Dipole reduction in a model KCl monomer

Problem

A KCl monomer is modelled as two spherical, polarizable ions with fixed nuclei: Cl⁻ (charge −e, subscript −) at the origin and K⁺ (charge +e, subscript +) at z = R. The ions do not overlap and exchange no charge. Equations are in SI form with k = 1/(4πε₀), and a dipole points from negative to positive charge.

Let an axially symmetric field have the z component f and the gradient g = ∂f/∂z at a nucleus. The polarization energy of that ion is taken as

w(f, g) = −αf²/2 − Bf²g/4 − γf⁴/24.  (1)

This defines the polarizability α, the dipole–dipole–quadrupole hyperpolarizability B and the second hyperpolarizability γ. Each ion responds by (1) to an applied field and to the net charge of its partner. The induced moments of the two ions are coupled through their linear dipoles alone, and the model contains no dispersion energy.

All the following values are assumed, so the results are those of the model. With the bohr a₀ and the hartree Eh, k = Eh·a₀/e².

R = 5 a₀ = 0.265 nm
α₋ = 20 e²a₀²/Eh, α₊ = 5 e²a₀²/Eh
B₋ = −300 e³a₀⁴/Eh², B₊ = −20 e³a₀⁴/Eh²
γ₋ = 4000 e⁴a₀⁴/Eh³, γ₊ = 50 e⁴a₀⁴/Eh³

(a) Find the dipole induced in the anion by a bare charge +e at the cation site.
(b) Find the dipole μ of the monomer through order R⁻⁶, and its reduction δ = 1 − μ/(eR).
(c) Find the leading induced dipole for a neutral pair, an atom beside a linear quadrupole.

Result

(a) A charge q at z = +R induces in a spherical atom or ion at the origin the dipole

μ_z = −kαq/R² + k²Bq²/R⁵ − k³γq³/(6R⁶).  (2)

For the model anion this is −2.39 D.

(b) Through order R⁻⁶ the monomer has

μ = eR − ke(α₊ + α₋)/R² − 4k²eα₊α₋/R⁵ − k²e²(B₊ − B₋)/R⁵ − k³e³(γ₊ + γ₋)/(6R⁶).  (3)

The model gives μ = 9.50 D against eR = 12.7 D, a reduction of 25.2 %.

(c) A linear quadrupole Θ induces in an atom at distance R a dipole whose component along the line from quadrupole to atom is 3kαΘP₂(cos θ)/R⁴. Here θ is the angle between that line and the quadrupole axis, and P₂(x) = (3x² − 1)/2.

Solution

1. Dipole as a field derivative. A uniform field F along z adds −F times the dipole operator to the Hamiltonian. For a nondegenerate state of energy E(F), the Hellmann–Feynman theorem gives the dipole without applied field as

μ_z = −∂E/∂F at F = 0.  (4)

2. One ion beside a charge. On the axis, for z < R, the charge has the potential kq/(R − z). Its field at the origin is −kq/R² and its gradient is −2kq/R³. The uniform field adds to f and leaves g unchanged, so (1) and (4) give

μ_z = αf + Bfg/2 + γf³/6.

Inserting f = −kq/R² and g = −2kq/R³ yields (2).

3. The ion pair. Put F₀ = ke/R² and G₀ = 2ke/R³. By step 2 the cation produces at the anion the field −F₀ and the gradient −G₀. The anion's potential is −ke/z for z > 0, so at the cation it produces the field −F₀ and the gradient +G₀. Both ions therefore feel f = F − F₀.

Two dipoles p₊ and p₋ lying along the axis interact with the energy −tp₊p₋, where t = 2k/R³. The linear part of the polarization energy is the minimum of

U = p₊²/(2α₊) + p₋²/(2α₋) − (p₊ + p₋)f − tp₊p₋,

which exists for t²α₊α₋ < 1. At the minimum p₊ = α₊(f + tp₋) and p₋ = α₋(f + tp₊). Solving these gives U = −α∥f²/2, with

α∥ = (α₊ + α₋ + 2tα₊α₋)/(1 − t²α₊α₋).  (5)

Adding the energy of the net charges and the B and γ terms of (1),

E(F) = −ke²/R − eRF − α∥f²/2 − (B₊ − B₋)G₀f²/4 − (γ₊ + γ₋)f⁴/24.

Equation (4) then gives

μ = eR − α∥F₀ − (B₊ − B₋)F₀G₀/2 − (γ₊ + γ₋)F₀³/6.  (6)

By (5), α∥ = α₊ + α₋ + 2tα₊α₋ + t²α₊α₋α∥. The last term enters μ at order R⁻⁸, and dropping it yields (3). The B values appear as a difference because the two gradients are opposite.

4. Numbers. The data give

F₀ = 0.0400 Eh/(ea₀) = 20.6 V/nm,
G₀ = 0.0160 Eh/(ea₀²),
t = 0.0160 Eh/(e²a₀²).

Thus t²α₊α₋ = 0.0256, and the minimum exists. The unit of dipole is ea₀ = 2.54 D.

For (a), the three terms of (2) with q = e are

μ_z = −(0.800 + 0.0960 + 0.0427) ea₀ = −0.939 ea₀ = −2.39 D.

For (b), the four amounts subtracted from eR in (3) are

direct polarization: (α₊ + α₋)F₀ = 1 ea₀,
mutual induction: 2tα₊α₋F₀ = 0.128 ea₀,
field gradient: (B₊ − B₋)F₀G₀/2 = 0.0896 ea₀,
cubic response: (γ₊ + γ₋)F₀³/6 = 0.0432 ea₀.

Their sum is 1.26 ea₀, so

μ = 3.74 ea₀ = 9.50 D and δ = 0.252.

All four lower the dipole, and direct polarization supplies 79 % of the reduction. Keeping the whole of α∥, as in (6), gives μ = 9.43 D and δ = 0.258.

The dipole reduction δ from (3) is plotted against R together with its four parts, each amount divided by eR, with α, B and γ of both ions held at their assumed values. The part from direct polarization falls as R⁻³, those from mutual induction and the field gradient as R⁻⁶, and that from the cubic response as R⁻⁷. Direct polarization is the largest part throughout the range shown, and its share of the total, 79 % at R = 5 a₀, grows as the ions move apart.

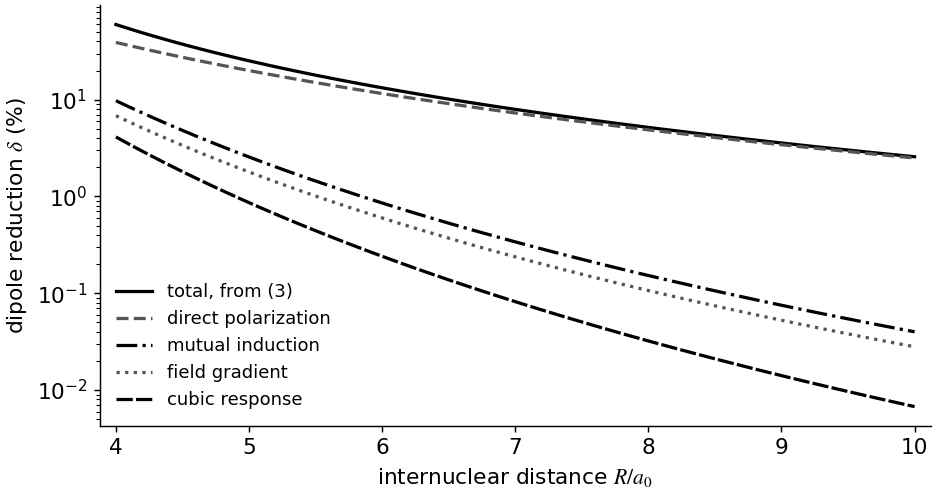

5. Neutral pair. For charges qᵢ at positions sᵢ along an axis, with zero net charge and dipole, define Θ = Σqᵢsᵢ². The leading potential at distance r is kΘP₂(cos θ)/r³. Its negative radial derivative at r = R is the field component 3kΘP₂(cos θ)/R⁴. Apply (4) to the α term of the atom's energy, with the uniform field along the line of centres. The induced component is α times this field, which proves (c).